# Serial correlation and underestimated Rietveld uncertainties

A Rietveld refinement fits a calculated powder profile to the counts recorded at $N$ scattering angles by adjusting $P$ parameters. We derive the uncertainties that least squares assigns to these parameters, a test of the independence that those uncertainties presuppose, and the factor by which they change when neighbouring errors are correlated. At each **Predict** prompt, write down an answer before reading on.

## 1. Premises and notation

Number the points $i=1,\dots,N$ in order of increasing scattering angle $2\theta$, at equal steps. Let $Y_i$ be the observed count and $y_i(p)$ the calculated count for parameters $p_\alpha$, $\alpha=1,\dots,P$, whose true values are $p^0$. Angle brackets denote an average over repeated experiments, $\|x\|^2=x^Tx$, and $I$ is the identity matrix.

1. **Weights.** A Poisson count has a variance equal to its mean, so we take the weights $w_i=1/y_i(p^0)$ and treat them as fixed, known numbers. The weighted errors are $e_i=\sqrt{w_i}\,[Y_i-y_i(p^0)]$.
2. **Linearity.** The profile is linear in the parameters over the range of their errors. The $N\times P$ matrix of weighted derivatives, $J_{i\alpha}=\sqrt{w_i}\,\partial y_i/\partial p_\alpha$, has rank $P$.
3. **Errors.** The $e_i$ are jointly Gaussian, with zero mean and covariance $\langle ee^T\rangle=\tau^2R$, where $R_{ii}=1$. The *counting-limited regime* is the case $\tau=1$, $R=I$, with counts large enough for the Gaussian limit of the Poisson distribution.
4. **Size.** Limits of large $N$ are taken at fixed $P$.

## 2. What least squares reports

With $\delta p=p-p^0$, the weighted residuals $r_i=\sqrt{w_i}\,[Y_i-y_i(p)]$ form the vector $r=e-J\,\delta p$. Setting the gradient of $\|r\|^2$ to zero gives $J^TJ\,\delta p=J^Te$, so that

$$\delta p=GJ^Te,\qquad G=(J^TJ)^{-1}. \tag{1}$$

Substituting back gives the residuals at the minimum:

$$r=Me,\qquad M=I-H,\qquad H=JGJ^T.$$

The matrix $H$ is symmetric, satisfies $H^2=H$ and has trace $P$. It projects onto the space spanned by the derivatives. Hence $M$ projects onto the orthogonal *residual space*, of dimension $n=N-P$.

Equation (1) and premise 3 give the covariance of the parameters:

$$\langle\delta p\,\delta p^T\rangle=\tau^2\,GJ^TRJG. \tag{2}$$

For $R=I$ this reduces to $\tau^2G$, and $\langle\|r\|^2\rangle=\tau^2\operatorname{tr}M=n\tau^2$. The reduced chi-squared $s^2$ is then an unbiased estimate of $\tau^2$, and the least-squares uncertainty is defined by

$$\sigma_{\rm LS}^2(p_\alpha)=s^2G_{\alpha\alpha},\qquad s^2=\frac{\|r\|^2}{n}. \tag{3}$$

> **Predict.** Rearrange a list of residuals so that all the positive ones come first. Does $s^2$ register the change?

It does not, because a sum of squares is independent of the order of its terms. Equation (3) used $R=I$, and to test that premise we need a statistic that compares neighbours.

## 3. The Durbin–Watson statistic

Define

$$d=\frac{\sum_{i=2}^N(r_i-r_{i-1})^2}{\sum_{i=1}^Nr_i^2}. \tag{4}$$

> **Predict.** Expand the square. What is $d$ if the products of neighbouring residuals cancel in the sum? In which direction does $d$ move if neighbours tend to share a sign?

In the expanded numerator each $r_i^2$ occurs twice, except $r_1^2$ and $r_N^2$, which occur once. The cross terms add up to $-2\sum r_ir_{i-1}$. Therefore

$$d=2(1-\hat\rho)-\frac{r_1^2+r_N^2}{\|r\|^2},\qquad \hat\rho=\frac{\sum_{i=2}^Nr_ir_{i-1}}{\|r\|^2}. \tag{5}$$

For residuals of comparable size the end term is of order $1/N$, since it sets two squares against $N$. To leading order, then, $d=2(1-\hat\rho)$, where $\hat\rho$ is the sample correlation of neighbours. Cancelling products give $d$ near 2, and positive correlation lowers $d$.

To find the distribution of $d$ we write it in matrix form. Let $D$ be the $(N-1)\times N$ matrix that takes differences of neighbours, and put $A=D^TD$. Then

$$d=\frac{r^TAr}{r^Tr}.$$

The diagonal of $A$ is $1,2,\dots,2,1$, the entries adjacent to the diagonal are $-1$, and the rest are zero. Because $(x_i-x_{i-1})^2\le2x_i^2+2x_{i-1}^2$, every vector satisfies $0\le x^TAx\le4\|x\|^2$, so the eigenvalues of $A$ lie between 0 and 4. Summing the diagonal entries, and then the squares of all entries, gives

$$\operatorname{tr}A=2(N-1),\qquad \operatorname{tr}A^2=[4(N-2)+2]+2(N-1)=6N-8. \tag{6}$$

## 4. How far can $d$ stray by chance?

Throughout this section the errors are independent: $R=I$.

### Mean and variance

Choose an orthonormal basis of the residual space in which $MAM$ is diagonal. Its diagonal entries $\nu_1,\dots,\nu_n$ are values of $x^TAx$ for unit vectors, so they lie between 0 and 4. The components $\xi_k$ of $r/\tau$ in this basis are orthonormal projections of $e/\tau$, and so are independent standard normal variables. Thus

$$d=\sum_{k=1}^n\nu_ku_k^2,\qquad u_k=\frac{\xi_k}{\|\xi\|}.$$

> **Predict.** The average of a ratio need not equal the ratio of the averages. What property of $\xi$ lets us divide averages here?

The probability density of $\xi$ is a function of its length, so the direction $u$ is independent of the length. Consequently $\langle\xi_k^4\rangle=\langle\|\xi\|^4\rangle\langle u_k^4\rangle$, and the other moments factorise in the same way. The normal moments $\langle\xi_k^2\rangle=1$ and $\langle\xi_k^4\rangle=3$ give $\langle\|\xi\|^2\rangle=n$ and $\langle\|\xi\|^4\rangle=3n+n(n-1)=n(n+2)$. Dividing, we find for $k\ne l$

$$\langle u_k^2\rangle=\frac1n,\qquad\langle u_k^4\rangle=\frac{3}{n(n+2)},\qquad\langle u_k^2u_l^2\rangle=\frac{1}{n(n+2)}.$$

Introduce $T_1=\sum\nu_k=\operatorname{tr}(MA)$ and $T_2=\sum\nu_k^2=\operatorname{tr}(MAMA)$. Then $\langle d^2\rangle=(T_1^2+2T_2)/[n(n+2)]$, and subtracting the square of the mean gives

$$\langle d\rangle=\frac{T_1}{n},\qquad\operatorname{Var}d=\frac{2\,(T_2-T_1^2/n)}{n(n+2)}. \tag{7}$$

### Smooth derivatives

> **Predict.** The fit removes from the noise the components that resemble the derivatives. If these are smooth curves, is the mean of $d$ pushed above or below 2?

Let $v_1,\dots,v_P$ be an orthonormal basis of the space spanned by the derivatives, so that $H=\sum v_\alpha v_\alpha^T$. Measure their roughness by

$$\kappa=\operatorname{tr}(HA)=\sum_\alpha\|Dv_\alpha\|^2.$$

Inserting $M=I-H$ and using (6) gives

$$T_1=2(N-1)-\kappa,\qquad T_2=6N-8-2\operatorname{tr}(HA^2)+\operatorname{tr}(HAHA). \tag{8}$$

The eigenvalue bound on $A$ implies $\operatorname{tr}(HA^2)=\sum\|Av_\alpha\|^2\le4\kappa$. The last trace equals $\sum\|HAv_\alpha\|^2$, which cannot exceed $\operatorname{tr}(HA^2)$ because a projection does not lengthen a vector. So $T_2$ lies below $6N-8$ by at most $8\kappa$.

We now add the premise that the derivatives change little from one point to the next, $\kappa\ll1$, and drop the terms bounded by multiples of $\kappa$. The mean becomes

$$\mu=\frac{2(N-1)}{N-P}. \tag{9}$$

For $P>1$ this exceeds 2. Removing smooth components reduces the denominator of (4) while leaving the average numerator unchanged to this order.

For the variance, use the identity $(N-1)^2/n=N+P-2+(P-1)^2/n$ in (7):

$$\operatorname{Var}d=\frac{4\,[N-2P-2(P-1)^2/n]}{(N-P)(N-P+2)}.$$

To relative order $1/N$ the numerator is $4N(1-2P/N)$ and the denominator is $N^2[1-(2P-2)/N]$. The terms in $P$ cancel in the ratio, leaving

$$\operatorname{Var}d=\frac4N\left(1-\frac2N\right)+O(N^{-3})=\frac{4}{N+2}+O(N^{-3}). \tag{10}$$

### The critical value

Since $\sum(\nu_k-\langle d\rangle)=0$, we can write

$$d-\langle d\rangle=\frac{\sum_k(\nu_k-\langle d\rangle)(\xi_k^2-1)}{\|\xi\|^2}.$$

The numerator is a sum of independent terms with zero mean and bounded coefficients, and its variance $2(T_2-T_1^2/n)$ grows in proportion to $N$. Lyapunov's central limit theorem therefore applies. The law of large numbers gives $\|\xi\|^2/n\to1$, so $d$ is normally distributed in the limit of large $N$.

> **Predict.** Combine (9) and (10) into a threshold below which independent errors put $d$ with probability 0.001.

The threshold lies $z$ standard deviations below the mean, where $z$ solves $\tfrac12\operatorname{erfc}(z/\sqrt2)=0.001$. With the standard deviation $2/\sqrt{N+2}$ this gives

$$\boxed{Q=2\left[\frac{N-1}{N-P}-\frac{z}{\sqrt{N+2}}\right]},\qquad z=3.0902. \tag{11}$$

If $d<Q$, independence is rejected in favour of positive serial correlation at the 99.9 percent level, in the normal limit. The test is one-sided. The corresponding threshold for negative correlation is the mirror image of $Q$ about the mean, $2\mu-Q$, and applying both tests doubles the probability of a false rejection.

## 5. A model of correlated errors

To calculate the effect of correlation we must specify $R$. Take the first-order autoregressive model

$$e_i=\rho\,e_{i-1}+\tau\sqrt{1-\rho^2}\,\zeta_i,\qquad0\le\rho<1,$$

where each $\zeta_i$ is a standard normal variable independent of all earlier errors, and $e_1$ has variance $\tau^2$. Each later error then has variance $\rho^2\tau^2+(1-\rho^2)\tau^2=\tau^2$, as premise 3 requires.

> **Predict.** What is the correlation between errors $k$ points apart?

Multiply the recursion by $e_{i-k}$, with $k\ge1$, and average. The term in $\zeta_i$ vanishes, so each further step of separation multiplies the covariance by $\rho$:

$$R_{ij}=\rho^{|i-j|}. \tag{12}$$

Every row sum of $R$ is at most the two-sided geometric series

$$K_0=1+2\sum_{k=1}^\infty\rho^k=1+\frac{2\rho}{1-\rho}=\frac{1+\rho}{1-\rho}. \tag{13}$$

By Gershgorin's theorem, no eigenvalue of $R$ exceeds $K_0$.

The statistic $d$ is built from residuals, whereas $\rho$ describes errors, so we must connect the two. They differ by $e-r=He$, for which

$$\langle\|He\|^2\rangle=\tau^2\sum_\alpha v_\alpha^TRv_\alpha\le\tau^2PK_0,\qquad\|DHe\|^2\le4\|He\|^2.$$

These bounds do not grow with $N$, so replacing $r$ by $e$ leaves the limits of $\|r\|^2/N$ and $\|Dr\|^2/N$ unchanged. A stationary Gaussian sequence whose correlations decay to zero is ergodic, which means that averages along it tend to ensemble averages. These are $\langle e_i^2\rangle=\tau^2$ and $\langle(e_i-e_{i-1})^2\rangle=2\tau^2(1-\rho)$. Hence, in probability,

$$s^2\to\tau^2,\qquad d\to2(1-\rho). \tag{14}$$

Thus $s^2$ estimates the size of the errors, and $\rho_d=1-d/2$ estimates their correlation. With $\tau=1$, the limit of $s^2$ is 1 whatever the value of $\rho$, so a reduced chi-squared near 1 does not establish independence.

## 6. The variance of a refined parameter

By (1), the error of one parameter is a weighted sum of the errors of the points:

$$\delta p_\alpha=g^Te,$$

where $g$ is column $\alpha$ of $JG$. Since $(JG)^T(JG)=G$, we have $\|g\|^2=G_{\alpha\alpha}$. Since $J^T(JG)=I$, the vector $g$ is orthogonal to every derivative except its own. It is therefore proportional to the part of the weighted derivative for $p_\alpha$ that the other derivatives cannot reproduce. For a single parameter it is proportional to the weighted derivative itself.

Equation (2) gives the true variance as $\tau^2g^TRg$, while by (3) and (14) least squares reports $\tau^2\|g\|^2$ at large $N$. Call their ratio $K$. Extend $g$ by zeros outside the scan, insert (12), and collect the terms with equal separation $k$:

$$K=\frac{g^TRg}{\|g\|^2}=1+2\sum_{k=1}^\infty\rho^kc_k,\qquad c_k=\frac{\sum_ig_ig_{i+k}}{\|g\|^2}. \tag{15}$$

> **Predict.** Suppose that $g$ hardly changes over the separations for which $\rho^k$ is appreciable. What becomes of $c_k$, and of $K$?

Then $g_{i+k}$ may be replaced by $g_i$, each $c_k$ becomes 1, and (15) becomes the series (13). To make "hardly changes" quantitative, expand a squared difference, summing over all integers $i$:

$$1-c_k=\frac{\sum_i(g_{i+k}-g_i)^2}{2\|g\|^2}.$$

Define $\eta=1-c_1$. A difference across $k$ steps is the sum of $k$ one-step differences, and as vectors these all have the same length. The triangle inequality therefore gives $0\le1-c_k\le k^2\eta$.

Applying the operator $\rho\,\partial/\partial\rho$ twice to the geometric series gives $\sum_{k\ge1}k^2\rho^k=\rho(1+\rho)/(1-\rho)^3$. It follows that

$$0\le K_0-K=2\sum_{k=1}^\infty\rho^k(1-c_k)\le\frac{2\eta\rho(1+\rho)}{(1-\rho)^3},$$

or equivalently

$$K_0\left[1-\frac{2\eta\rho}{(1-\rho)^2}\right]\le K\le K_0. \tag{16}$$

A derivative is *slowly varying* when $2\eta\rho\ll(1-\rho)^2$. The two bounds then meet, and

$$\boxed{\operatorname{Var}p_\alpha\simeq\frac{1+\rho}{1-\rho}\,\sigma_{\rm LS}^2(p_\alpha)}. \tag{17}$$

For $\rho>0$ and $\eta<(1-\rho)^2/(1+\rho)$, the lower bound in (16) exceeds 1, so least squares underestimates the variance. Whether or not the derivative is slowly varying, (16) shows that $K_0$ is an upper bound on the ratio.

> **Predict.** Express the corrected standard uncertainty in terms of $d$.

Substituting $\rho_d=1-d/2$ turns $K_0$ into $(4-d)/d$, so for $d\le2$

$$\sigma(p_\alpha)\simeq\sigma_{\rm LS}(p_\alpha)\sqrt{\frac{4-d}{d}}. \tag{18}$$

Equations (17) and (18) rest on premises 1 to 4, the autoregressive model and a slowly varying $g$. The threshold (11) rests on premises 1 to 4 and $\kappa\ll1$, with independent errors as the hypothesis under test.

## 7. Illustration: a counting-limited neutron scan of MgO

Represent MgO by a cubic model crystal with an assumed lattice parameter $a$ = 4.2 Å, and scan its 200 reflection with neutrons of wavelength $\lambda$ = 1.6 Å. The plane spacing is $a/2$, so Bragg's law reads $\lambda=a\sin\theta$ and places the peak at $2\theta$ = 44.8°. The scan has $N$ = 120 points, centred on the peak, with step $\Delta$ = 0.05°.

Measure position in steps by $t_i=i-(N+1)/2$, and assume a Gaussian peak on a flat background:

$$y_i=b+S\phi_i,\qquad\phi_i=\frac{1}{\sqrt{2\pi}\,m}\exp\left[-\frac{(t_i-t_0)^2}{2m^2}\right].$$

The assumed values are an integrated intensity $S$ = 20000 counts, a background $b$ = 200 counts per point, and a Gaussian standard deviation of 0.25°, which is $m$ = 5.0 steps. All the results below belong to this model.

We refine the $P$ = 4 parameters $S$, $t_0$, $m$ and $b$. At the true centre $t_0=0$, row $i$ of $J$ is

$$\frac{1}{\sqrt{y_i}}\left(\phi_i,\quad\frac{S\phi_it_i}{m^2},\quad\frac{S\phi_i}{m}\left[\frac{t_i^2}{m^2}-1\right],\quad1\right).$$

Differentiating Bragg's law at fixed wavelength gives $\delta(2\theta)=-2\tan\theta\,\delta a/a$. With $\Delta$ in radians and the angular zero taken as known, $\sigma(a)=a\Delta\,\sigma(t_0)/(2\tan\theta)$. This rescaling cancels in (15), so $a$ and $t_0$ share the same $K$.

**The threshold.** Equations (9) to (11) give a mean $\mu$ = 2.052, a standard deviation of 0.181 and $Q$ = 1.492. The roughness of the derivatives is $\kappa$ = 0.14. Keeping all the terms of (8) in (7) gives a mean of 2.051 and a threshold of 1.491, within one percent of $Q$.

**The reading.** Take as made-up results of the refinement $s^2$ = 1.05 and $d$ = 1.96.

> **Predict.** Is this reading consistent with counting-limited data? Does it call for larger uncertainties?

In the counting-limited regime $ns^2$ is a sum of $n$ squared standard normal variables, so $s^2$ has mean 1 and standard deviation $\sqrt{2/n}$ = 0.13. The reading lies within one standard deviation of 1. Also $d>Q$, so independence is not rejected. The estimate $\rho_d$ = 0.020 is smaller than its own standard deviation under independence, $1/\sqrt{N+2}$ = 0.091. Equation (18) would multiply the uncertainties by 1.020, but the data give no evidence that this factor differs from 1.

> **Predict.** A reading just above $Q$ would also pass the test. How large a correlation would it suggest, and how much would that correlation matter?

Setting $d=Q$ gives

$$\rho_Q=1-\frac Q2=\frac{z}{\sqrt{N+2}}-\frac{P-1}{N-P},$$

which is 0.254 here and corresponds to $K_0$ = 1.681. The table lists the least-squares uncertainties from (3), together with the lower bound (16) and the full ratio (15) for errors with $\rho=\rho_Q$.

| Parameter | $\sigma_{\rm LS}$ | $\eta$ | Lower bound on $K$ | $K$ |
|---|---|---|---|---|
| Intensity $S$ | 170 counts | 0.0064 | 1.671 | 1.671 |
| Lattice parameter $a$ | 2.03 × 10⁻⁴ Å | 0.021 | 1.648 | 1.649 |
| Width $m$ | 0.040 steps | 0.041 | 1.617 | 1.621 |
| Background $b$ | 1.5 counts | 0.014 | 1.660 | 1.667 |

Each $K$ lies between its lower bound and $K_0$, and the largest shortfall from $K_0$ is 3.6 percent. For the reading $d$ = 1.96, the least-squares uncertainty of the lattice parameter, 2.03 × 10⁻⁴ Å, needs no correction on the evidence of the test. A correlation equal to $\rho_Q$ would raise it to 2.60 × 10⁻⁴ Å. That is a factor of 1.28, against 1.30 from the slowly varying limit (17).

The ratio $\sigma/\sigma_{\rm LS}=\sqrt K$ lies between the slowly varying limit (18) and the square root of the lower bound (16), plotted here against $d$ with $\rho=1-d/2$ for the lattice parameter ($\eta$ = 0.021) and the width ($\eta$ = 0.041) of the model scan. The horizontal line marks the value 1.30 that the limit reaches at the threshold $Q$ = 1.492. For readings that pass the test the bounds nearly coincide, and they separate as $d$ falls further and the correlation reaches over more points.

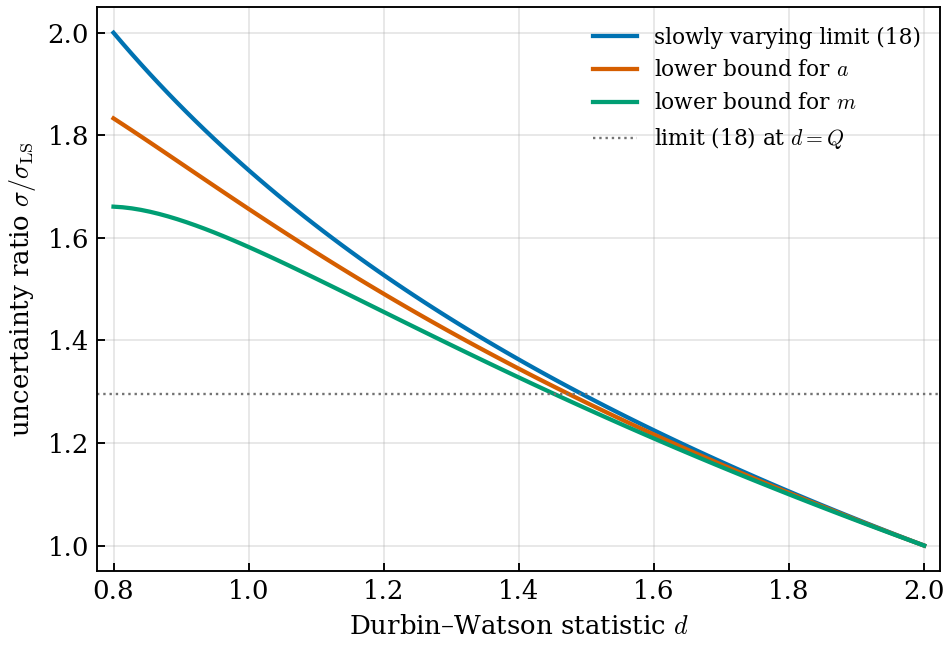

